# Calcium overshoot on silica: inferring rate constants from Ca and Al uptake

A clean silica surface is immersed at $t=0$ in weakly acidic water that contains dissolved calcium and aluminium. In the data below, the surface density of Ca passes above its final value before it settles. This page derives the condition for such an overshoot, infers the site density and four rate constants from six readings, and carries the errors of the readings through to the results.

Index 1 means Ca and index 2 means Al. The surface density of metal $i$, in atoms per unit area, is $\Gamma_i(t)$. Its initial slope is $J_i=\dot\Gamma_i(0)$ and its plateau is $G_i=\Gamma_i(\infty)$. We say that metal $i$ **overshoots** if $\Gamma_i(t)>G_i$ at some finite time.

## The data

The readings were made up for this exercise and rounded as data are. The parameters inferred from them belong to the model of the next section and are not measured properties of silica.

| Reading | Symbol | Value | Relative standard uncertainty |
|---|---|---|---|
| Initial slope, Ca | $J_1$ | 2.76 × 10¹⁰ cm$^{-2}$ s$^{-1}$ | 5 % |
| Initial slope, Al | $J_2$ | 2.04 × 10⁹ cm$^{-2}$ s$^{-1}$ | 5 % |
| Plateau, Ca | $G_1$ | 7.42 × 10¹¹ cm$^{-2}$ | 2 % |
| Plateau, Al | $G_2$ | 2.54 × 10¹² cm$^{-2}$ | 2 % |
| Ca at $t_X$ = 1200 s | $X$ | 2.11 × 10¹² cm$^{-2}$ | 2 % |
| Ca at $t_Y$ = 7200 s | $Y$ | 1.08 × 10¹² cm$^{-2}$ | 2 % |

We take the six errors as independent and the two times as free of error. A relative standard uncertainty means the standard deviation of the natural logarithm of the quantity.

**The problem.** Find which metal desorbs faster and by what factor. Then find the site density and the adsorption and desorption constants of both metals, each with its uncertainty, and check that the six readings agree with one another within the model.

## The model

We assume the following.

1. The surface has $N$ equivalent, independent sites per unit area. A site is vacant or holds one atom of either metal, so the coverages are $\theta_i=\Gamma_i/N$.
2. The temperature, the pH and both metal concentrations at the surface are constant in time.
3. A vacant site captures metal $i$ at the rate $a_i$, which is proportional to the concentration of that metal. An occupied site releases metal $i$ at the rate $d_i$, which is independent of the metal concentrations. All four constants are positive and have the unit s$^{-1}$. Any effect of pH or of the dissolved form of a metal is contained in them.
4. There is no direct exchange: Al replaces Ca by taking a site that Ca has left.
5. All sites are vacant at $t=0$.

The rate equations are then

$$\dot\theta_i=a_i\,(1-\theta_1-\theta_2)-d_i\,\theta_i,\qquad \theta_i(0)=0,\qquad i=1,2. \tag{1}$$

Let $v$ be the vacant fraction at equilibrium. Setting the derivatives to zero gives

$$\theta_i^\infty=\frac{a_i}{d_i}\,v,\qquad v=\frac{1}{1+a_1/d_1+a_2/d_2}. \tag{2}$$

The first four readings are related to the parameters by $J_i=Na_i$ and $G_i=N\theta_i^\infty$.

## The forward solution

### Two relaxation rates

In vector form, (1) reads $\dot{\boldsymbol\theta}=\mathbf a-M\boldsymbol\theta$, with $\mathbf a=(a_1,a_2)^{\mathsf T}$ and

$$M=\begin{pmatrix}a_1+d_1&a_1\\ a_2&a_2+d_2\end{pmatrix}.$$

The relaxation rates are the roots of the characteristic polynomial of $M$,

$$P(z)=(z-a_1-d_1)(z-a_2-d_2)-a_1a_2=z^2-Sz+D, \tag{3}$$

where $S=a_1+a_2+d_1+d_2$ and $D=d_1d_2+a_1d_2+a_2d_1=d_1d_2/v$. The discriminant is $\Delta^2=(a_1+d_1-a_2-d_2)^2+4a_1a_2$, which is positive. Since $S$ and $D$ are positive too, the roots $\lambda_\pm=(S\pm\Delta)/2$, with $\Delta>0$, satisfy $0<\lambda_-<\lambda_+$. The coverages therefore tend to the values (2).

The polynomial is negative between its roots and positive outside them. From $P(a_i+d_i)=-a_1a_2<0$ we get $\lambda_+>a_i+d_i>d_i$ for both metals. Inserting the desorption constants themselves gives

$$P(d_1)=-a_1(d_1-d_2),\qquad P(d_2)=a_2(d_1-d_2). \tag{4}$$

### The Ca curve

Differentiating (1) gives $\ddot{\boldsymbol\theta}=-M\dot{\boldsymbol\theta}$, so $\dot\theta_1$ is a combination of $e^{-\lambda_+t}$ and $e^{-\lambda_-t}$. The initial conditions are $\dot\theta_1(0)=a_1$ and $\ddot\theta_1(0)=-a_1(S-d_2)$. They fix the two coefficients:

$$\dot\theta_1=\frac{a_1}{\Delta}\left[(\lambda_+-d_2)\,e^{-\lambda_+t}-(\lambda_--d_2)\,e^{-\lambda_-t}\right]. \tag{5}$$

Integrating from $t$ to infinity and multiplying by $N$ yields

$$\Gamma_1(t)=G_1-A\,e^{-\lambda_+t}+C\,e^{-\lambda_-t}, \tag{6}$$

with

$$G_1=\frac{J_1d_2}{\lambda_+\lambda_-},\qquad A=\frac{J_1(\lambda_+-d_2)}{\lambda_+\Delta},\qquad C=\frac{J_1(\lambda_--d_2)}{\lambda_-\Delta}.$$

The Al curve follows by exchanging the indices 1 and 2.

### The overshoot criterion

Writing $P(d_2)$ in factored form and using (4) gives

$$(\lambda_+-d_2)(\lambda_--d_2)=a_2\,(d_1-d_2). \tag{7}$$

Both $\lambda_+-d_2$ and $a_2$ are positive. Hence $\lambda_--d_2$, and with it the slow amplitude $C$, has the sign of $d_1-d_2$. There are three cases.

- **$d_1<d_2$.** Both terms in (5) are positive. The coverage $\theta_1$ rises monotonically and stays below its plateau.
- **$d_1=d_2=d$.** The roots are $\lambda_-=d$ and $\lambda_+=a_1+a_2+d$. The slow term vanishes for both metals, and both rise as one exponential, $\Gamma_i=G_i\,(1-e^{-(a_1+a_2+d)t})$.
- **$d_1>d_2$.** The two terms in (5) have opposite signs, and the slope passes through zero once, from positive to negative. After that time $\theta_1$ falls toward its plateau, so its maximum lies above the plateau.

**Metal 1 overshoots if and only if $d_1>d_2$, whatever the positive values of $a_1$ and $a_2$.** Exchanging the indices shows that metal 2 then rises monotonically.

For $d_1>d_2$, the zero of (5) gives the peak time $t_*$. At that time $\lambda_+Ae^{-\lambda_+t_*}=\lambda_-Ce^{-\lambda_-t_*}$, so the excess over the plateau is $C(1-\lambda_-/\lambda_+)e^{-\lambda_-t_*}$. Dividing by $G_1$ gives the relative overshoot $\Omega=\Gamma_1(t_*)/G_1-1$:

$$t_*=\frac{1}{\Delta}\ln\frac{\lambda_+-d_2}{\lambda_--d_2},\qquad \Omega=\left(\frac{\lambda_-}{d_2}-1\right)e^{-\lambda_-t_*}. \tag{8}$$

In this case (4) makes $P(d_1)$ negative, so the rates are ordered as $d_2<\lambda_-<d_1<\lambda_+$. It follows that $0<\Omega<d_1/d_2-1$.

## Inverting the data

The reading $X$ exceeds $G_1$, so Ca overshoots. By the criterion, Ca has the larger desorption constant. The following steps make this quantitative.

### Step 1: the ratio of the desorption constants

Divide each initial slope by its plateau. The site density cancels, and (2) gives

$$k_i\equiv\frac{J_i}{G_i}=\frac{d_i}{v},\qquad r\equiv\frac{d_1}{d_2}=\frac{k_1}{k_2}=\frac{J_1G_2}{J_2G_1}. \tag{9}$$

The criterion can thus be read as $J_1/J_2>G_1/G_2$: Ca overshoots when the first layer to arrive is richer in Ca than the equilibrium layer.

The data give $k_1$ = 0.0372 s$^{-1}$ and $k_2$ = 8.03 × 10⁻⁴ s$^{-1}$, so $r$ = 46. This value does not use $X$ or $Y$, and it agrees with the overshoot that they show.

### Step 2: the slow rate

We drop the fast term of (6) at $t_X$ and $t_Y$ and check this after Step 4. The excess of Ca over its plateau then decays as a single exponential. Writing $\lambda$ for $\lambda_-$ from here on,

$$\lambda=\frac{L}{t_Y-t_X},\qquad L=\ln\frac{X-G_1}{Y-G_1}. \tag{10}$$

The data give $L$ = 1.40 and $\lambda$ = 2.33 × 10⁻⁴ s$^{-1}$.

### Step 3: the vacant fraction

Define the totals $J=J_1+J_2$ and $G=G_1+G_2$, and their ratio $\kappa=J/G$, which is 0.00903 s$^{-1}$. Since $G=N(1-v)$, we have $a_1+a_2=(1-v)\kappa$. With $d_i=vk_i$ from (9), the coefficients of (3) become

$$S=(1-v)\,\kappa+v\,(k_1+k_2),\qquad D=v\,k_1k_2.$$

Both are linear in the one remaining unknown, $v$. The polynomial takes the form

$$P(z)=(1-v)\,z\,(z-\kappa)+v\,(z-k_1)(z-k_2). \tag{11}$$

The condition $P(\lambda)=0$ now gives the ratio $w$ of vacant to occupied sites at equilibrium:

$$w\equiv\frac{v}{1-v}=\frac{\lambda\,(\kappa-\lambda)}{(k_1-\lambda)(k_2-\lambda)}. \tag{12}$$

We must check that this solution is admissible and that $\lambda$ is the smaller root. The quantity $\kappa$ is the mean of $k_1$ and $k_2$ with weights $G_i/G$, so $k_2<\kappa<k_1$ when $r>1$. For $0<v<1$, (11) then gives $P(k_2)=(1-v)k_2(k_2-\kappa)<0$, which places $k_2$ between the two roots. A slow rate must therefore satisfy $0<\lambda<k_2$. Conversely, for any $\lambda$ in this interval every factor in (12) is positive, so there is a unique $v$ between 0 and 1, and $\lambda$ is the smaller root.

Our data have $\lambda/k_2$ = 0.290, which lies in the admissible interval. They give $w$ = 0.0973 and $v$ = 0.0887.

### Step 4: the five parameters

The definitions now give

$$v=\frac{w}{1+w},\qquad N=G\,(1+w),\qquad a_i=\frac{J_i}{N},\qquad d_i=v\,k_i. \tag{13}$$

The uncertainties in the last column are derived in the next section.

| Parameter | Inferred value | Relative standard uncertainty |
|---|---|---|
| Site density $N$ | 3.60 × 10¹² cm$^{-2}$ | 2.1 % |
| Ca adsorption $a_1$ | 0.0077 s$^{-1}$ | 5.4 % |
| Al adsorption $a_2$ | 5.7 × 10⁻⁴ s$^{-1}$ | 5.9 % |
| Ca desorption $d_1$ | 0.0033 s$^{-1}$ | 10 % |
| Al desorption $d_2$ | 7.1 × 10⁻⁵ s$^{-1}$ | 7.9 % |

The fast rate is $\lambda_+=D/\lambda$ = 0.0114 s$^{-1}$. With these parameters, the term dropped in Step 2 is a fraction $\eta=Ae^{-\lambda_+t_X}/(X-G_1)$ = 2.1 × 10⁻⁶ of the excess at $t_X$, and a smaller fraction of the excess at $t_Y$. Restoring it would change $\lambda$ by a relative amount below $\eta/L$ = 1.5 × 10⁻⁶. That is less than a thousandth of the uncertainty of $\lambda$ found below.

## How the errors carry through

### Logarithmic changes

For any positive quantity $q$, write $\hat q=\delta\ln q$ for its small relative change. We work to first order in the changes of the six readings.

The plateau $G_1$ enters both the numerator and the denominator in (10), so

$$\hat\lambda=\frac1L\left[\frac{X\hat X-G_1\hat G_1}{X-G_1}-\frac{Y\hat Y-G_1\hat G_1}{Y-G_1}\right]. \tag{14}$$

The ratios of slopes to plateaus change by

$$\hat k_i=\hat J_i-\hat G_i,\qquad \hat\kappa=\frac{J_1\hat J_1+J_2\hat J_2}{J}-\hat G,\qquad \hat G=\frac{G_1\hat G_1+G_2\hat G_2}{G}. \tag{15}$$

Define the factors $c_i=k_i/(k_i-\lambda)$ and $c_\kappa=\kappa/(\kappa-\lambda)$. Then $\delta\ln(k_i-\lambda)=c_i\hat k_i-(c_i-1)\hat\lambda$, and likewise for $\kappa-\lambda$. The logarithmic derivative of (12) is therefore

$$\hat w=(c_1+c_2-c_\kappa)\,\hat\lambda+c_\kappa\hat\kappa-c_1\hat k_1-c_2\hat k_2. \tag{16}$$

Here $c_1$ = 1.01, $c_2$ = 1.41 and $c_\kappa$ = 1.03. Finally, (13) gives $\hat v=(1-v)\hat w$, and

$$\hat N=\hat G+v\,\hat w,\qquad \hat a_i=\hat J_i-\hat N,\qquad \hat d_i=\hat k_i+(1-v)\,\hat w. \tag{17}$$

Substituting (14) to (16) into (17) expresses each result as $\hat q=\sum_m s_{qm}\hat m$, where $m$ runs over the six readings. The sensitivities $s_{qm}$ are:

| $q$ | $J_1$ | $J_2$ | $G_1$ | $G_2$ | $X$ | $Y$ |
|---|---|---|---|---|---|---|
| $r$ | 1 | −1 | −1 | 1 | 0 | 0 |
| $\lambda$ | 0 | 0 | 1.182 | 0 | 1.103 | -2.286 |
| $N$ | -0.004 | -0.119 | 0.440 | 0.828 | 0.136 | -0.281 |
| $d_1$ | 0.954 | -1.219 | 1.202 | 0.560 | 1.396 | -2.892 |
| $d_2$ | -0.046 | -0.219 | 2.202 | -0.440 | 1.396 | -2.892 |

The row for $a_i$ is the negative of the row for $N$, with 1 added in the column $J_i$. For independent readings with relative uncertainties $u_m$, the variance of a result and the covariance of two results are

$$u_q^2=\sum_m s_{qm}^2u_m^2,\qquad \operatorname{cov}(\hat p,\hat q)=\sum_m s_{pm}s_{qm}u_m^2. \tag{18}$$

This gives $u_\lambda$ = 5.6 %, $u_w$ = 11 % and the uncertainties listed in Step 4.

### What the sensitivities imply

**The ratio is better determined than the separate errors suggest.** The term $(1-v)\hat w$ is common to $\hat d_1$ and $\hat d_2$ and cancels in their difference. The two constants have a correlation coefficient of 0.69, and their ratio has $u_r$ = 7.6 %. Treating them as independent would give the larger value 13 %. The threshold for overshoot is $\ln r=0$, and the data lie 50 standard uncertainties above it.

**A calibration factor does not affect the criterion.** Multiplying all readings of one metal by a common factor leaves its $k_i$ unchanged, and hence $r$. Multiplying all six readings by one factor multiplies $N$ by that factor and leaves the four rate constants unchanged. Accordingly, the row for $N$ sums to 1 and the other rows sum to 0.

**The late Ca reading dominates the error of $d_2$.** The reading $Y$ enters (14) with the factor $Y/(Y-G_1)$, which is 3.20 here. It supplies 53 % of the variance of $\ln d_2$, more than the other five readings together.

**A nearly empty surface determines $N$ poorly.** In (17), the error of $w$ enters $N$ with the weight $v$ and the desorption constants with the weight $1-v$. Our surface is mostly occupied at equilibrium, and $N$ is the best determined of the five parameters. If instead $\lambda$ approaches $k_2$ at fixed slopes and plateaus, $v$ tends to 1 and $c_2$ grows without bound. By (16) and (17) the uncertainty of $N$ then diverges, while $u_r$ stays the same.

## A consistency check

Six readings and five parameters leave one relation to test. Step 2 used the ratio of the two Ca excesses and left their common amplitude unused. That amplitude can be obtained directly from $X$, or predicted from (6) with $\lambda\Delta=D-\lambda^2$ and $D=k_1d_2$:

$$C_{\rm obs}=(X-G_1)\,e^{\lambda t_X},\qquad C=\frac{J_1(\lambda-d_2)}{k_1d_2-\lambda^2}. \tag{19}$$

The values are $C_{\rm obs}$ = 1.81 × 10¹² cm$^{-2}$ and $C$ = 1.72 × 10¹² cm$^{-2}$. They share readings, so we propagate the errors through the single residual $Q=\ln(C_{\rm obs}/C)$:

$$\delta Q=\frac{X\hat X-G_1\hat G_1}{X-G_1}+\lambda t_X\hat\lambda-\hat J_1-\frac{\lambda\hat\lambda-d_2\hat d_2}{\lambda-d_2}+\frac{k_1d_2(\hat k_1+\hat d_2)-2\lambda^2\hat\lambda}{k_1d_2-\lambda^2}.$$

Collecting the coefficient of each reading and applying (18) gives a standard uncertainty of 0.058, against $Q$ = 0.050. The residual is smaller than its standard uncertainty, so the readings are consistent with the model.

What does the inferred overshoot look like, and where do the readings $X$ and $Y$ lie on it? The plot shows the Ca curve (6) and its Al counterpart for the central values of Step 4: Ca peaks at 2.3 × 10¹² cm$^{-2}$ at $t_*$ = 381 s and then falls toward its plateau $G_1$, while Al rises monotonically. Both readings lie on the falling branch, slightly above the curve because $C_{\rm obs}$ exceeds $C$ by 5 %.

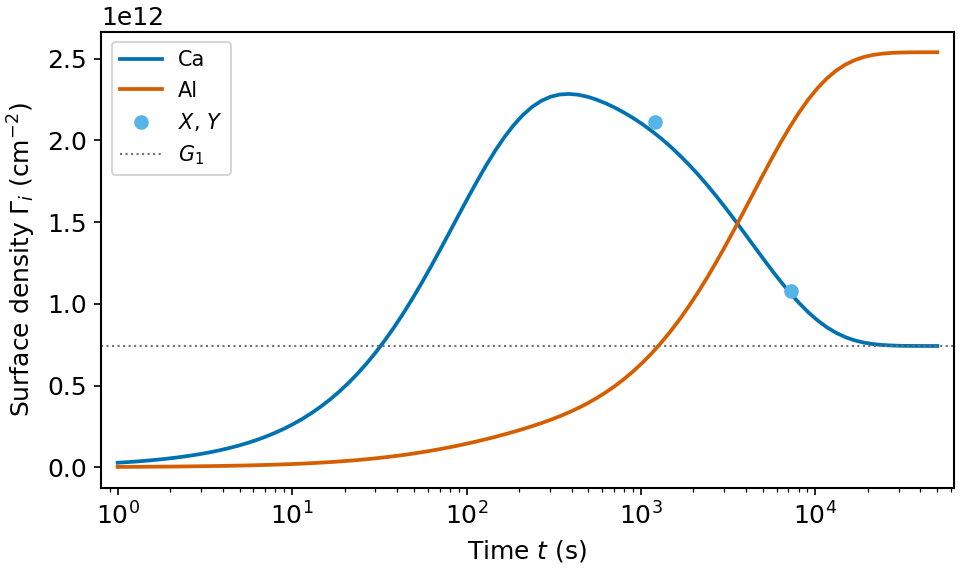

## Why the Al readings are needed

The whole Ca curve (6) is fixed by four numbers: $J_1$, $d_2$, $\lambda_+$ and $\lambda_-$. Keep these fixed, and with them the polynomial $P$. Choose any trial value $d_1'$ between $\lambda_-$ and $\lambda_+$, and set

$$a_1'=-\frac{P(d_1')}{d_1'-d_2},\qquad a_2'=\frac{P(d_2)}{d_1'-d_2},\qquad N'=\frac{J_1}{a_1'}.$$

All three are positive, because $d_2<\lambda_-<d_1'<\lambda_+$. By (4), the characteristic polynomial of this new model agrees with $P$ at $d_1'$ and at $d_2$. Two quadratics with leading coefficient 1 that agree at two points are identical, so the new model has the same Ca curve.

Even an error-free Ca curve therefore leaves $d_1$ free between $\lambda_-$ and $\lambda_+$, which here differ by a factor of 49. For example, $d_1'=\sqrt{\lambda_+\lambda_-}$ = 0.0016 s$^{-1}$ reproduces the curve with $N'$ = 3.16 × 10¹² cm$^{-2}$. This alternative predicts an initial Al slope of 3.71 × 10⁹ cm$^{-2}$ s$^{-1}$, more than five standard uncertainties above the reading $J_2$, and is rejected by it.

## Predictions for other Al concentrations

By premise 3, changing the Al concentration rescales $a_2$ and leaves the other parameters unchanged. With the central values of Step 4, equations (6) and (8) give:

| Al concentration relative to the data | Peak time $t_*$ (s) | Ca peak (cm$^{-2}$) | Ca plateau (cm$^{-2}$) | $\Omega$ |
|---|---|---|---|---|
| 1/10 | 594 | 2.5 × 10¹² | 2.0 × 10¹² | 0.22 |
| 1 | 381 | 2.3 × 10¹² | 7.4 × 10¹¹ | 2.1 |
| 10 | 180 | 1.4 × 10¹² | 1.0 × 10¹¹ | 13 |

Across these three cases, more Al makes the Ca peak earlier and lower, and it lowers the plateau by a larger factor than the peak. In each case $\Omega$ lies between 0 and $r-1$. Since the concentrations do not enter $d_1$ or $d_2$, Ca overshoots in this model at every pair of positive Ca and Al concentrations.